\section{Coherent strain for an arbitrary cubic surface orientation}

\subsection{Premises and conventions}

A coherent film of cubic crystal lies on a thick cubic substrate. Five premises define the problem.

\begin{enumerate}
\item Before deformation the cube axes of film and substrate are parallel. The unstrained lattice parameters are $a_f$ and $a_s$. The substrate keeps its lattice parameter $a_s$.
\item The interface is a lattice plane with unit normal $\mathbf n$, which points from the substrate into the film. Each film lattice vector in this plane is deformed into the substrate vector with the same indices.
\item The film is laterally unbounded, its deformation is homogeneous, and its upper surface carries no traction.
\item The displacement gradients are small, so that strain is kept to first order and energy density to second order.
\item Stress is a linear function of strain alone, $\sigma_{ij}=C_{ijkl}\varepsilon_{kl}$, and the strain energy is positive for every nonzero symmetric strain.
\end{enumerate}

Components refer to the cube axes, and repeated indices are summed unless a sum is written out or suspended. Strains are tensor strains measured from the unstrained film. The in-plane strain is
\begin{equation}
e=\frac{a_s-a_f}{a_f},
\end{equation}
which is negative for a film under in-plane compression.

\subsection{The form of the strain}

Let $F$ be the matrix that maps vectors of the unstrained film to vectors of the strained film. By the second premise, $F\mathbf t=(a_s/a_f)\mathbf t=(1+e)\mathbf t$ for two independent lattice vectors in the interface, and by linearity for every vector $\mathbf t$ perpendicular to $\mathbf n$. The matrix $F-(1+e)I$ therefore annihilates the whole interface plane. Its action is fixed by the vector $\mathbf b=F\mathbf n-(1+e)\mathbf n$, so that
\begin{equation}
F_{ij}=(1+e)\delta_{ij}+b_i n_j .
\end{equation}
The strain is the symmetric part of $F-I$:
\begin{equation}
\varepsilon_{ij}=e\,\delta_{ij}+\tfrac12\,(b_i n_j+b_j n_i).
\label{eq:strain}
\end{equation}
Coherence thus leaves three unknowns, the components of $\mathbf b$. The component along $\mathbf n$ changes the layer spacing, and the components in the plane shear the film.

\subsection{The traction condition}

With $H=C_{11}-C_{12}-2C_{44}$, the cubic stiffness tensor is
\begin{equation}
C_{ijkl}=C_{12}\delta_{ij}\delta_{kl}+C_{44}(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})
+H\sum_{p=1}^{3}\delta_{ip}\delta_{jp}\delta_{kp}\delta_{lp}.
\label{eq:stiff}
\end{equation}
Setting $k=l$ and summing gives
\begin{equation}
C_{ijkk}=(3C_{12}+2C_{44}+H)\delta_{ij}=K\delta_{ij},\qquad K=C_{11}+2C_{12}.
\label{eq:K}
\end{equation}
Because $C_{ijkl}$ is symmetric in $k$ and $l$, inserting the strain \eqref{eq:strain} into the stress law yields
\begin{equation}
\sigma_{ij}=eK\delta_{ij}+C_{ijkl}b_k n_l .
\end{equation}
The stress is homogeneous, so the condition $\sigma_{ij}n_j=0$ at the free surface holds throughout the film. It reads
\begin{equation}
A_{ik}b_k=-eK n_i,\qquad A_{ik}=C_{ijkl}n_jn_l .
\label{eq:linear}
\end{equation}

The matrix $A$ is invertible. For a vector $\mathbf a$, define $s_{ij}=\tfrac12(a_i n_j+a_j n_i)$. The symmetries of $C_{ijkl}$ give
\begin{equation}
a_iA_{ik}a_k=s_{ij}C_{ijkl}s_{kl}.
\end{equation}
If $s=0$, then $n_i s_{ij}n_j=\mathbf a\cdot\mathbf n=0$, and hence $s_{ij}n_j=a_i/2=0$. A nonzero $\mathbf a$ therefore gives a nonzero $s$, and the right-hand side is positive by the fifth premise. Thus $A$ is symmetric and positive definite, and
\begin{equation}
\boxed{\;\mathbf b=-e\,(C_{11}+2C_{12})\,A^{-1}\mathbf n\;}
\label{eq:b}
\end{equation}
is the unique solution.

\subsection{The energy density}

The energy density is $U=\tfrac12\sigma_{ij}\varepsilon_{ij}$. In the contraction with \eqref{eq:strain}, the part containing $\mathbf b$ is $b_i\sigma_{ij}n_j$, which vanishes by the traction condition. What remains is
\begin{equation}
U=\frac e2\,\sigma_{ii}=\frac e2\,K\varepsilon_{kk}=\frac e2\,K\,(3e+\mathbf b\cdot\mathbf n),
\end{equation}
where \eqref{eq:K} and the symmetry $C_{iikl}=C_{klii}$ were used. Insertion of \eqref{eq:b} gives
\begin{equation}
\boxed{\;U=\frac{e^2}{2}(C_{11}+2C_{12})\left[\,3-(C_{11}+2C_{12})\,\mathbf n\cdot A^{-1}\mathbf n\,\right]\;}
\label{eq:U}
\end{equation}

The same state minimizes the elastic energy at fixed $e$. For an arbitrary vector $\mathbf b'$ in \eqref{eq:strain}, the energy density is
\begin{equation}
U(\mathbf b')=\tfrac32Ke^2+eK\,\mathbf b'\cdot\mathbf n+\tfrac12\,\mathbf b'\cdot A\mathbf b'.
\end{equation}
Its gradient vanishes when \eqref{eq:linear} holds. For $\mathbf b'=\mathbf b+\mathbf d$ the linear terms in $\mathbf d$ cancel, and $U(\mathbf b')-U(\mathbf b)=\tfrac12\mathbf d\cdot A\mathbf d$, which is positive for $\mathbf d\neq0$.

\subsection{Explicit solution in cube-axis components}

Contracting \eqref{eq:stiff} with $n_jn_l$ gives, without summation over $i$,
\begin{equation}
A_{ik}=d_i\delta_{ik}+g\,n_in_k,\qquad d_i=C_{44}+Hn_i^2,\qquad g=C_{12}+C_{44}.
\end{equation}
Suppose that no $d_i$ vanishes and that $e\neq0$. With $\beta=\mathbf b\cdot\mathbf n$, equation \eqref{eq:linear} becomes
\begin{equation}
d_i b_i=-(eK+g\beta)n_i .
\end{equation}
Division by $d_i$, multiplication by $n_i$ and summation lead to
\begin{equation}
(1+gS)\beta=-eKS,\qquad S=\sum_{i=1}^{3}\frac{n_i^2}{d_i}.
\end{equation}
The factor $1+gS$ cannot vanish. If it did, then $S$ would be nonzero while the left-hand side was zero, contrary to $eK\neq0$; here $K>0$ follows from the positive energy of an isotropic strain. Hence
\begin{equation}
b_i=-\frac{eK}{1+gS}\,\frac{n_i}{d_i},\qquad
\mathbf n\cdot A^{-1}\mathbf n=\frac{S}{1+gS}.
\label{eq:explicit}
\end{equation}

If $\mathbf n$ is an eigenvector of $A$ with eigenvalue $\lambda$, then $\mathbf b=-(eK/\lambda)\mathbf n$, and the film has no shear between $\mathbf n$ and the interface plane. For (001), $\lambda=C_{11}$, and \eqref{eq:U} becomes
\begin{equation}
U_{001}=e^2\,\frac{(C_{11}+2C_{12})(C_{11}-C_{12})}{C_{11}}.
\label{eq:001}
\end{equation}
For (111), $\lambda=(C_{11}+2C_{12}+4C_{44})/3$.

For (211), take $\mathbf n=(2,1,1)/\sqrt6$ and the in-plane unit vector $\mathbf t=(-1,1,1)/\sqrt3$. Then
\begin{equation}
d_1=C_{44}+\tfrac23H,\qquad d_2=d_3=C_{44}+\tfrac16H,\qquad
S=\frac{2}{3d_1}+\frac{1}{3d_2}.
\end{equation}
Since $b_2=b_3$, the in-plane part of $\mathbf b$ lies along $\mathbf t$. From \eqref{eq:explicit} and $d_1-d_2=H/2$,
\begin{equation}
\mathbf b\cdot\mathbf t=-\frac{eK}{1+gS}\,\frac{\sqrt2}{3}\left(\frac1{d_2}-\frac1{d_1}\right)
=-\frac{\sqrt2\,eKH}{6\,d_1d_2(1+gS)} .
\label{eq:shear}
\end{equation}
For $e\neq0$, this component vanishes if and only if $H=0$, which is the condition of elastic isotropy. An elastically anisotropic (211) film therefore shears. The tensor shear strain is $\varepsilon_{nt}=\tfrac12\mathbf b\cdot\mathbf t$. A film vector along $\mathbf n$ leans by the angle $|\mathbf b\cdot\mathbf t|$ to first order, while the (211) planes stay parallel to the interface because $F$ maps in-plane vectors to in-plane vectors.

\subsection{Numerical illustration: CdTe on InSb(211)}

An isotropic strain $e$ produces the pressure $-Ke$ and the relative volume change $3e$, so the bulk modulus is $B=K/3$. The compiled room-temperature value for CdTe is $B=$ 43.7 GPa (Elmahjoubi 2023). The model is completed by an assumed shear constant $C'=(C_{11}-C_{12})/2=$ 9 GPa, an assumed $C_{44}=$ 20 GPa and an assumed in-plane strain $e=$ −0.05\%. The results below are therefore those of the model film.

The definitions of $B$ and $C'$ give
\begin{equation}
C_{11}=B+\tfrac43C',\qquad C_{12}=B-\tfrac23C',
\end{equation}
that is, $C_{11}=$ 55.7 GPa and $C_{12}=$ 37.7 GPa. Hence $K=$ 131 GPa and $H=$ −22 GPa. The two denominators are $d_1=$ 5.33 GPa and $d_2=$ 16.3 GPa, and the dimensionless product in \eqref{eq:U} is $K\,\mathbf n\cdot A^{-1}\mathbf n=$ 2.030.

The normal strain is $\varepsilon_{nn}=e+\mathbf b\cdot\mathbf n=$ 0.0515\%, an expansion along the normal. Equation \eqref{eq:shear} gives $\mathbf b\cdot\mathbf t=$ −0.0416\%, so the shear strain is $\varepsilon_{nt}=$ −0.0208\%. The negative sign means that the film vector along $[211]$ leans toward $[1\bar1\bar1]$.

The energy density from \eqref{eq:U} is
\begin{center}
$U_{211}=$ 1.59 × 10⁴ J/m$^3$.
\end{center}
For a film thickness of 100 nm, the stored energy per interface area is 0.00159 J/m$^2$. With the same elastic constants and in-plane strain, \eqref{eq:001} gives $U_{001}=$ 1.06 × 10⁴ J/m$^3$. The (211) orientation of the model film thus stores 1.50 times the energy density of the (001) orientation.

The plot below shows $U$ from \eqref{eq:U} as $\mathbf n$ turns from $[100]$, which is equivalent to $[001]$, through $[211]$ and $[111]$ to $[011]$, with the elastic constants of the model film and $e=$ −0.05\% held fixed. The energy density is lowest at (100), is still rising at (211) and peaks at (111). It then falls toward (011), where it remains well above the (100) value.

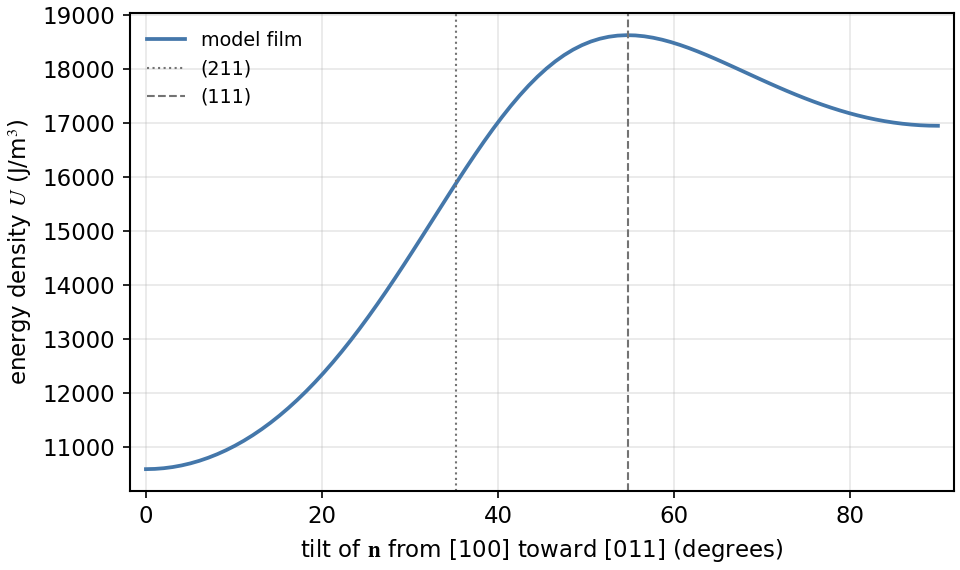

